\section*{Bond energy from infrared fringe spacing}

\subsection*{Premises and conventions}

Two equal wafers of thickness $d$ are bonded face to face. A blade holds the debonded ends apart. The crack tip is at $x=0$, the blade contact at $x=L$. Forces, moments and elastic energies are per unit width of the straight crack front.

\begin{itemize}
\item $w(x)$ is the deflection of \emph{one} wafer from the bond plane, and $g(x)=2w(x)$ is the total gap.
\item Each wafer is a slender linear elastic beam, clamped at the tip: $w(0)=w'(0)=0$.
\item $\kappa=w''(0)$ is the tip curvature of one wafer.
\item $G$ is the energy released per unit area of interface opened. It covers both new surfaces. For a crack at rest in equilibrium, $G$ equals the bond energy.
\item Fringes are read at normal incidence in the region $d\ll x\ll L$. The gap has refractive index 1, and $\lambda$ is the vacuum wavelength. The wafers are uniform and add a phase independent of $x$.
\end{itemize}

\textbf{Stiffness.} The wafers are (001) germanium, the crack runs along [100], and the strain along the front is zero. The stress normal to the wafer is also zero, so
\begin{equation}
0=C_{12}\varepsilon_{xx}+C_{11}\varepsilon_{zz},\qquad
E'=\frac{\sigma_{xx}}{\varepsilon_{xx}}=C_{11}-\frac{C_{12}^2}{C_{11}} .
\label{eq:mod}
\end{equation}
The bending stiffness of one wafer is
\begin{equation}
B=\int_{-d/2}^{d/2}E'z^2\,dz=\frac{E'd^3}{12}.
\label{eq:B}
\end{equation}

\textbf{Energy release.} The blade exerts a transverse end force, so the moment falls linearly to zero at $x=L$:
\begin{equation}
w''=\kappa\left(1-\frac{x}{L}\right),\qquad
w=\kappa\left(\frac{x^2}{2}-\frac{x^3}{6L}\right).
\label{eq:w}
\end{equation}
The end deflection of one wafer is $\delta=w(L)=\kappa L^2/3$. The elastic energy of both wafers is
\begin{equation}
U=2\cdot\frac{B}{2}\int_0^L (w'')^2dx=\frac{B\kappa^2L}{3}=\frac{3B\delta^2}{L^3}.
\end{equation}
At fixed $\delta$ the blade does no work, hence
\begin{equation}
G=-\left(\frac{\partial U}{\partial L}\right)_{\delta}=\frac{9B\delta^2}{L^4}=B\kappa^2 .
\label{eq:G}
\end{equation}
Given $E'$ and $d$, the tip curvature of one wafer fixes $G$.

\subsection*{Wrong attempt}

\emph{This attempt is wrong. Its result is four times too large.}

Near the tip the gap is quadratic, $g=ax^2$. Neighbouring equal-phase fringes differ by $\lambda$ in the double path $2g$, so $g$ rises by $\lambda/2$ from one to the next. With $S=x_{m+1}^2-x_m^2$,
\begin{equation}
aS=\frac{\lambda}{2},\qquad g=\frac{\lambda x^2}{2S},\qquad g''=\frac{\lambda}{S}.
\label{eq:gap}
\end{equation}
The attempt now takes the wafer curvature to be
\begin{equation}
\kappa_{\mathrm{wrong}}=g''=\frac{\lambda}{S}
\label{eq:slip}
\end{equation}
and inserts it into \eqref{eq:G}:
\begin{equation}
G_{\mathrm{wrong}}=\frac{E'd^3}{12}\,\frac{\lambda^2}{S^2}=\frac{E'd^3\lambda^2}{12S^2}.
\label{eq:wrong}
\end{equation}

\subsection*{Symptom}

Run the attempt backwards. A clamped wafer with tip curvature $\kappa_{\mathrm{wrong}}$ deflects by $\kappa_{\mathrm{wrong}}x^2/2$ near the tip. Two such wafers open the gap
\begin{equation}
g=2\cdot\frac{\kappa_{\mathrm{wrong}}x^2}{2}=\frac{\lambda x^2}{S}.
\end{equation}
A rise of $\lambda/2$ then needs a step $S/2$ in $x^2$. For an illustrative reading $S=$ 6.0 mm$^2$ at $\lambda=$ 2000 nm, the attempt predicts a spacing of 3 mm$^2$. It contradicts the reading from which it started.

\subsection*{Faulty line}

The faulty line is \eqref{eq:slip}. The fringes measure the total gap, and both wafers bend away from the bond plane. From $g=2w$ follows
\begin{equation}
g''(0)=2w''(0)=2\kappa .
\label{eq:two}
\end{equation}
Equation \eqref{eq:gap} stands. So does \eqref{eq:G}, which already counts the energy of both wafers but contains the curvature of one.

\subsection*{Mended derivation}

For $x\ll L$, \eqref{eq:w} gives to leading order
\begin{equation}
w=\frac{\kappa x^2}{2},\qquad g=2w=\kappa x^2 .
\end{equation}
The phase of the gap interference is $4\pi g/\lambda$ plus a constant. Equal phase at neighbouring fringes requires
\begin{equation}
\frac{4\pi}{\lambda}\,\kappa\left(x_{m+1}^2-x_m^2\right)=2\pi .
\end{equation}
The constant phase has cancelled, so the absolute fringe order is not needed. The spacing is the same for each neighbouring pair:
\begin{equation}
S=\frac{\lambda}{2\kappa},\qquad \kappa=\frac{\lambda}{2S}.
\label{eq:S}
\end{equation}
Insertion into \eqref{eq:G} with \eqref{eq:B} gives
\begin{equation}
\boxed{\,G=\frac{E'd^3}{12}\,\frac{\lambda^2}{4S^2}=\frac{E'd^3\lambda^2}{48S^2}\,}
\label{eq:result}
\end{equation}
Neither the blade thickness nor the total crack length appears.

\subsection*{Size of the error}

Dividing \eqref{eq:wrong} by \eqref{eq:result} gives
\begin{equation}
\frac{G_{\mathrm{wrong}}}{G}=\left(\frac{\kappa_{\mathrm{wrong}}}{\kappa}\right)^2=2^2=4 .
\end{equation}
The factor does not depend on material, thickness or wavelength.

\textbf{Germanium pair.} Each wafer has $d=$ 500 $\mu$m. The photon energy at 2000 nm is 0.620 eV, below the fundamental gap of 0.66 eV (compiled value, Wing 2021); the wafers are taken to transmit. With $C_{11}=$ 129 GPa and $C_{12}=$ 48 GPa (compiled values, R{\aa}sander 2015), \eqref{eq:mod} gives $E'=$ 111 GPa. For the reading $S=$ 6.0 mm$^2$:

\begin{center}
\begin{tabular}{lcc}
 & wrong & mended \\
\hline
wafer curvature (1/m) & 0.333 & 0.167 \\
$G$ (J/m$^2$) & 0.129 & 0.0322 \\
\end{tabular}
\end{center}

The slip adds 0.0965 J/m$^2$ to the bond energy, three times the correct value.

\subsection*{Check against the blade}

A blade of thickness $t_b$ sets $\delta=t_b/2$. Then \eqref{eq:G} becomes
\begin{equation}
G=\frac{9B}{L^4}\,\frac{t_b^2}{4}=\frac{3E'd^3t_b^2}{16L^4}.
\end{equation}
Illustrative values $t_b=$ 100 $\mu$m and $L=$ 30 mm, chosen to match the fringe reading, give 0.0322 J/m$^2$. This agrees with the mended result.

\textbf{Finite distance from the tip.} Keep the cubic term of \eqref{eq:w} and treat $m$ as continuous. Since $dm=2\,dg/\lambda$, the local spacing is
\begin{equation}
S(x)=\frac{d(x^2)}{dm}=\frac{\lambda x}{g'(x)}=\frac{\lambda}{2\kappa}\,\frac{1}{1-x/(2L)} .
\end{equation}
It tends to \eqref{eq:S} as $x/L\to0$. Using $S(x)$ in \eqref{eq:result} multiplies $G$ by $[1-x/(2L)]^2$. At $x=$ 3 mm in this example, $G$ comes out 9.8 percent too low. The spacing $S$ in \eqref{eq:result} is therefore the near-tip value.

How far from the tip can the fringes be read before the inferred bond energy is noticeably too low? The plot shows $G$ from the local spacing $S(x)$ for the germanium pair, with $d=$ 500 $\mu$m, $L=$ 30 mm, $\lambda=$ 2000 nm and a near-tip spacing of 6.0 mm$^2$ held fixed. The curve leaves the near-tip value at once and lies 31 percent below it at $x=L/3$, while readings must also stay well to the right of the line $x=d$.

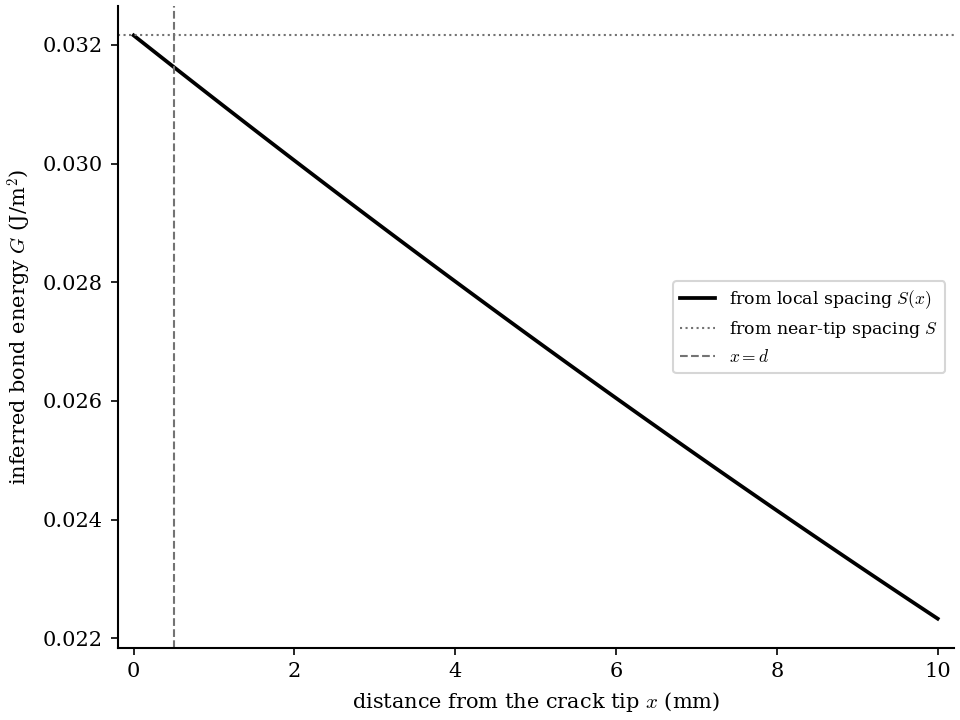

